# Plasma power with a fixed match during ignition

**Result.** Constant forward power $P_f$ feeds an inductive plasma through a lossless match with fixed elements. The match presents the source resistance $R_0$ to the coil. With coil loss $R_c$, plasma resistance $R_p$ and total series reactance $X$, the plasma receives

$$\eta\equiv\frac{P_p}{P_f}=\frac{4R_0R_p}{(R_0+R_c+R_p)^2+X^2}.$$

As $R_p\to0$, with $X\to X_0$, this vanishes linearly in $R_p$. If the forward power exceeds a threshold, a small seed density then grows exponentially at first, at a rate that the mismatch lowers.

## 1. Premises and conventions

**Circuit**

- Quantities vary as $e^{j\omega t}$. Complex amplitudes are peak values, so a current $I$ dissipates $\tfrac12|I|^2R$ in a resistance $R$.
- The forward power $P_f$ is held constant at the match input, on a line of real reference resistance $R_g$.
- The match is a ladder of lossless inductors and capacitors with fixed values.
- The circuit is in sinusoidal steady state at each instantaneous electron density $n$.
- The coil has series resistance $R_c>0$ and inductance $L_c$.

**Plasma**

- The plasma current flows in one ring of length $\ell$, cross-section $A$ and inductance $L_p$. Its mutual inductance with the coil is $M$. These four quantities do not depend on $n$.
- Electrons of uniform density $n$ carry the current. Their momentum-transfer collision frequency $\nu$ is constant.
- Power reaches the plasma by inductive coupling alone. Capacitive coupling is left out of the model.

## 2. Constant forward power as a source

Let $V_+$ and $V_-$ be the forward and reflected wave amplitudes at the match input. The voltage and the current into the match are

$$V_1=V_++V_-,\qquad I_1=\frac{V_+-V_-}{R_g}.$$

Adding $V_1$ and $R_gI_1$ eliminates $V_-$:

$$V_1+R_gI_1=2V_+ .$$

This is the equation of a voltage source $2V_+$ behind the resistance $R_g$. The forward power is

$$P_f=\frac{|V_+|^2}{2R_g}.$$

Holding $P_f$ constant therefore fixes the source amplitude $|2V_+|$, whatever the load reflects.

## 3. What the lossless match does

Let $V_2$ be the output voltage and $I_2$ the current flowing out into the coil. A series reactance $X_s$ and a shunt susceptance $B_s$ have the chain matrices

$$\begin{pmatrix}1&jX_s\\0&1\end{pmatrix},\qquad
\begin{pmatrix}1&0\\jB_s&1\end{pmatrix}.$$

Both have real diagonal entries, imaginary off-diagonal entries and determinant 1. Products of such matrices keep all three properties. The whole ladder thus obeys

$$V_1=A_mV_2+jb\,I_2,\qquad I_1=jc_m\,V_2+D_mI_2,$$

with real $A_m,b,c_m,D_m$ and $A_mD_m+bc_m=1$.

Insert this into $V_1+R_gI_1=2V_+$:

$$2V_+=(A_m+jc_mR_g)V_2+(D_mR_g+jb)I_2 .$$

Division by the factor of $V_2$ gives $V_2=V_T-Z_TI_2$, with

$$V_T=\frac{2V_+}{A_m+jc_mR_g},\qquad Z_T=\frac{D_mR_g+jb}{A_m+jc_mR_g}\equiv R_0+jX_T .$$

For the real part, multiply numerator and denominator by $A_m-jc_mR_g$ and use the determinant:

$$R_0=\frac{R_g(A_mD_m+bc_m)}{A_m^2+c_m^2R_g^2}=\frac{R_g}{A_m^2+c_m^2R_g^2}.$$

The same denominator occurs in $|V_T|^2$, so

$$|V_T|^2=\frac{4|V_+|^2}{A_m^2+c_m^2R_g^2}=4|V_+|^2\frac{R_0}{R_g}=8R_0P_f .$$

The match changes the source resistance from $R_g$ to $R_0$ and preserves the available power $|V_T|^2/(8R_0)=P_f$.

## 4. Power division

Seen from the match, coil and plasma form the series impedance $R_c+R_p+jX_L$. Here $R_p$ is the resistance that the plasma reflects into the coil circuit. Define the detuning as the total loop reactance,

$$X=X_T+X_L .$$

The coil current is

$$I_2=\frac{V_T}{R_0+R_c+R_p+jX}.$$

The plasma power follows with $|V_T|^2=8R_0P_f$:

$$P_p=\tfrac12|I_2|^2R_p=\frac{4R_0R_p}{(R_0+R_c+R_p)^2+X^2}\,P_f .$$

This is the stated formula.

**Upper bound.** Write $R=R_c+R_p$. Then

$$(R_0+R)^2+X^2=4R_0R+(R_0-R)^2+X^2\ge4R_0R .$$

It follows that

$$\eta\le\eta_{\max}=\frac{R_p}{R_c+R_p},$$

with equality for $R_0=R_c+R_p$ and $X=0$. A match that met these two conditions at every density would be a *tracking* match. It would deliver $\eta_{\max}$ throughout.

## 5. The limit of small plasma resistance

Let $X\to X_0$ as $R_p\to0$. The denominator of $\eta$ tends to a positive constant, so

$$\eta\to\frac{4R_0}{(R_0+R_c)^2+X_0^2}\,R_p .$$

The tracking match also gives a linear law, $\eta_{\max}\to R_p/R_c$, because the coil loss remains. The ratio of the two slopes is

$$\rho=\frac{4R_0R_c}{(R_0+R_c)^2+X_0^2}\le1 .$$

The plasma share thus vanishes under either match. The mismatch of the fixed one lowers it by the factor $\rho$.

## 6. Plasma resistance as a function of density

**Ring impedance.** The electron momentum equation $m_e\dot v=-eE-m_e\nu v$ gives, for $e^{j\omega t}$, the conductivity

$$\sigma=\frac{ne^2}{m_e(\nu+j\omega)} .$$

The ring has the material impedance $\ell/(\sigma A)$ in series with $j\omega L_p$:

$$Z_s=j\omega L_p+(\nu+j\omega)\frac Kn,\qquad K=\frac{m_e\ell}{e^2A}.$$

**Reflection into the coil.** The ring carries no external source, so its current $I_p$ obeys $0=j\omega MI_2+Z_sI_p$. The voltage it induces in the coil is

$$j\omega MI_p=\frac{\omega^2M^2}{Z_s}I_2 .$$

The coil circuit therefore contains the additional impedance $Z_r=\omega^2M^2/Z_s$. Define

$$x=\frac n{n_*},\quad n_*=\frac K{L_p},\quad a=\frac\nu\omega,\quad X_m=\frac{\omega M^2}{L_p}.$$

Divide numerator and denominator of $Z_r$ by $\omega L_p$ and multiply both by $x$:

$$Z_r=\frac{X_m\,x}{a+j(1+x)} .$$

Its real and imaginary parts are

$$R_p=\frac{X_m\,a\,x}{a^2+(1+x)^2},\qquad
\operatorname{Im}Z_r=-\frac{X_m\,x(1+x)}{a^2+(1+x)^2}.$$

For $x\to0$ the resistance is $R_p\to X_m a x/(1+a^2)$. It is proportional to density, and so is the plasma power. The power *per electron* hence has a finite limit.

## 7. A match set for the running plasma

Let the elements be set for zero reflection at the operating density $n_1$, with $x_1=n_1/n_*$:

$$R_0=R_c+R_p(x_1),\qquad X(x_1)=0 .$$

The elements stay fixed and $\omega L_c$ is constant. The detuning at another density is then the change of the reflected reactance,

$$X(x)=X_0+\operatorname{Im}Z_r(x),\qquad X_0=\frac{X_m\,x_1(1+x_1)}{a^2+(1+x_1)^2}.$$

At ignition the circuit is detuned by $X_0$, the reactance that the running plasma had removed.

**The share as a rational function.** Put $S=R_0+R_c$. The denominator of $\eta$ is $|S+jX_0+Z_r|^2$. Bring the terms over the common denominator $a+j(1+x)$:

$$|S+jX_0+Z_r|^2=\frac{q(x)}{a^2+(1+x)^2},$$

$$q(x)=\big|(S+jX_0)\,(a+j(1+x))+X_mx\big|^2 .$$

Squaring the real and imaginary parts gives $q=q_0+\beta x+\alpha x^2$ with

$$q_0=(S^2+X_0^2)(1+a^2),\qquad \alpha=(X_m-X_0)^2+S^2,$$

$$\beta=2\big[(Sa-X_0)(X_m-X_0)+S(S+X_0a)\big].$$

The factor $a^2+(1+x)^2$ cancels against the one in $R_p$:

$$\eta(x)=\frac{4R_0X_m\,a\,x}{q(x)} .$$

At the operating point $S+R_p(x_1)=2R_0$ and $X=0$, so

$$q_1\equiv q(x_1)=4R_0^2\,[a^2+(1+x_1)^2].$$

## 8. Density growth

**Premises of the global model**

- The electron density is uniform in the volume $\mathcal V$.
- Electrons are created by ionisation at frequency $\nu_{iz}$. They are lost to walls and by attachment at the constant total frequency $\nu_L$. Detachment is left out.
- Each ionisation costs the electrons the energy $\varepsilon_c$, which includes the other collisional losses. Each lost electron removes $\varepsilon_L$ on average, all loss channels included.
- The mean electron energy $\varepsilon_m$, $\varepsilon_c$ and $\varepsilon_L$ are constants. The energy balance determines $\nu_{iz}$.

Particle and energy balance read

$$\dot n=(\nu_{iz}-\nu_L)n,$$

$$\varepsilon_m\dot n=\frac{P_p}{\mathcal V}-\nu_{iz}n\,\varepsilon_c-\nu_Ln\,\varepsilon_L .$$

Substitute $\nu_{iz}n=\dot n+\nu_Ln$ into the second equation and collect $\dot n$:

$$(\varepsilon_c+\varepsilon_m)\,\dot n=\frac{\eta P_f}{\mathcal V}-\nu_L(\varepsilon_c+\varepsilon_L)\,n .$$

**Eliminating the forward power.** Choose $P_f$ such that $n_1$ is stationary. With $\eta_1=\eta(x_1)$,

$$P_f=\frac{\mathcal V\,\nu_L(\varepsilon_c+\varepsilon_L)\,n_1}{\eta_1}.$$

Define $\Gamma=\nu_L(\varepsilon_c+\varepsilon_L)/(\varepsilon_c+\varepsilon_m)$ and divide the growth equation by $n_*$:

$$\dot x=\Gamma\left[x_1\frac{\eta(x)}{\eta_1}-x\right].$$

From section 7, $\eta/\eta_1=(x/x_1)(q_1/q)$. Therefore

$$\dot x=\Gamma x\left[\frac{q_1}{q(x)}-1\right].$$

**Early stage.** For $x\to0$, $q\to q_0$ and

$$n=n_0e^{\gamma t},\qquad \gamma=\Gamma\left(\frac{q_1}{q_0}-1\right).$$

Compare a plasma power $P_c>0$ that does not depend on density. It would give $\dot n\to P_c/[\mathcal V(\varepsilon_c+\varepsilon_m)]$, which stays finite as $n\to0$. With the fixed match $\dot n$ itself vanishes with $n$. This is the slowing at ignition.

**Against the tracking match.** The derivative

$$\frac{d}{dx}\frac{x(1+x)}{a^2+(1+x)^2}=\frac{(1+2x)a^2+(1+x)^2}{[a^2+(1+x)^2]^2}$$

is positive, so $X(x)>0$ for $x<x_1$. By section 4, $\eta<\eta_{\max}$ for $0<x<x_1$. At equal $P_f$ and equal density the fixed match thus gives the smaller $\dot n$.

## 9. Ignition condition and rise time

**Condition.** A seed grows in the early stage if $q_1>q_0$, that is, if

$$4R_0^2[a^2+(1+x_1)^2]>[(R_0+R_c)^2+X_0^2](1+a^2).$$

The difference $q_1-q(x)$ is quadratic in $x$ and has the root $x_1$. It factorises as

$$q_1-q(x)=\alpha(x_1-x)(x+c),\qquad c=x_1+\frac\beta\alpha .$$

At $x=0$ this reads $q_1-q_0=\alpha x_1c$, so the condition is equivalent to $c>0$. Then $q_1-q(x)>0$ on the whole interval $0\le x<x_1$. A seed that starts to grow thus continues to grow towards $n_1$.

**Threshold power.** For a general forward power, the gain term at small $x$ is proportional to $P_f$, while the loss term is not. The gain equals the loss at

$$P_{\min}=P_f\,\frac{q_0}{q_1},$$

where $P_f$ is the operating value of section 8.

**Rise time.** Separate the variables for $0<x_0<x_f<x_1$, where $x_0$ is the seed and $x_f$ the target:

$$\Gamma t=\int_{x_0}^{x_f}\frac{q(x)\,dx}{\alpha\,x(x_1-x)(x+c)} .$$

The numerator has degree 2 and the denominator degree 3. The integrand is therefore the sum

$$\frac{C_0}{x}+\frac{C_1}{x_1-x}+\frac{C_2}{x+c}.$$

Multiply by each linear factor in turn and set it to zero. The factorised form gives $q(-c)=q_1$, so

$$C_0=\frac{q_0}{\alpha x_1c},\qquad C_1=\frac{q_1}{\alpha x_1(x_1+c)},\qquad C_2=-\frac{q_1}{\alpha c(x_1+c)} .$$

Since $\alpha x_1c=q_1-q_0$, the first coefficient is $C_0=\Gamma/\gamma$. Integration yields

$$t=\frac1\gamma\ln\frac{x_f}{x_0}+\frac{q_1}{\Gamma\alpha(x_1+c)}\left[\frac1{x_1}\ln\frac{x_1-x_0}{x_1-x_f}-\frac1c\ln\frac{x_f+c}{x_0+c}\right].$$

The first term is the time of purely exponential growth. The second contains the changing match and the approach to the stationary density.

## 10. Illustration: pulsed chlorine inductive etcher

**Given conditions.** The drive frequency is 13.56 MHz. The match is set for $n_1=$ 10¹¹ cm$^{-3}$. Each pulse starts from a residual electron density $n_0=$ 10⁸ cm$^{-3}$. The target is the fraction 0.9 of $n_1$.

**Assumed parameters of the model etcher.** They do not represent measured chlorine data.

| Quantity | Assumed value |
|---|---|
| Coil resistance $R_c$ | 0.5 Ω |
| Coupling reactance $X_m$ | 17 Ω |
| Density scale $n_*$ | 4 × 10¹⁰ cm$^{-3}$ |
| Momentum-transfer frequency $\nu$ | 5 × 10⁷ s$^{-1}$ |
| Electron loss frequency $\nu_L$ | 3 × 10⁴ s$^{-1}$ |
| Plasma volume $\mathcal V$ | 0.01 m$^3$ |
| Cost per ionisation $\varepsilon_c$ | 40 eV |
| Mean electron energy $\varepsilon_m$ | 5 eV |
| Energy per lost electron $\varepsilon_L$ | 20 eV |

**Match.** The ratios are $a=$ 0.587 and $x_1=$ 2.50. The running plasma reflects $R_p(x_1)=$ 1.98 Ω, so the match must present $R_0=$ 2.48 Ω. The detuning at ignition is $X_0=$ 11.8 Ω.

**Power.** At $n_1$ the plasma share is $\eta_1=$ 0.798, and the stationary balance requires $P_f=$ 361 W. At the seed density the share is 0.00124, which is a plasma power of 0.448 W. In the limit $n\to0$ the fixed match delivers the fraction $\rho=$ 0.0334 of what a tracking match would deliver.

The plasma share $\eta$ is plotted against electron density for the fixed match and for a tracking match, with $R_c=$ 0.5 Ω, $X_m=$ 17 Ω, $a=$ 0.587 and $n_*=$ 4 × 10¹⁰ cm$^{-3}$ held fixed. At low density both shares are proportional to $n$, but that of the fixed match is far smaller. The two curves touch at $n_1$, where the fixed match is set.

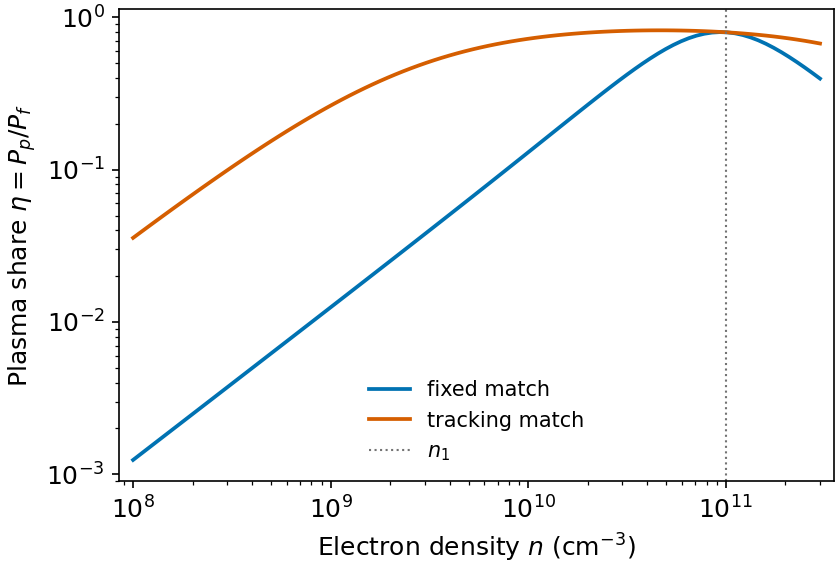

**Growth.** The quadratic gives $q_1/q_0=$ 1.55, so the ignition condition is met. The threshold is $P_{\min}=$ 232 W. The early growth time is $1/\gamma=$ 0.0452 ms. The closed formula gives the rise time from $n_0$ to the target:

$t=$ **0.312 ms**, of which the exponential term contributes 0.307 ms.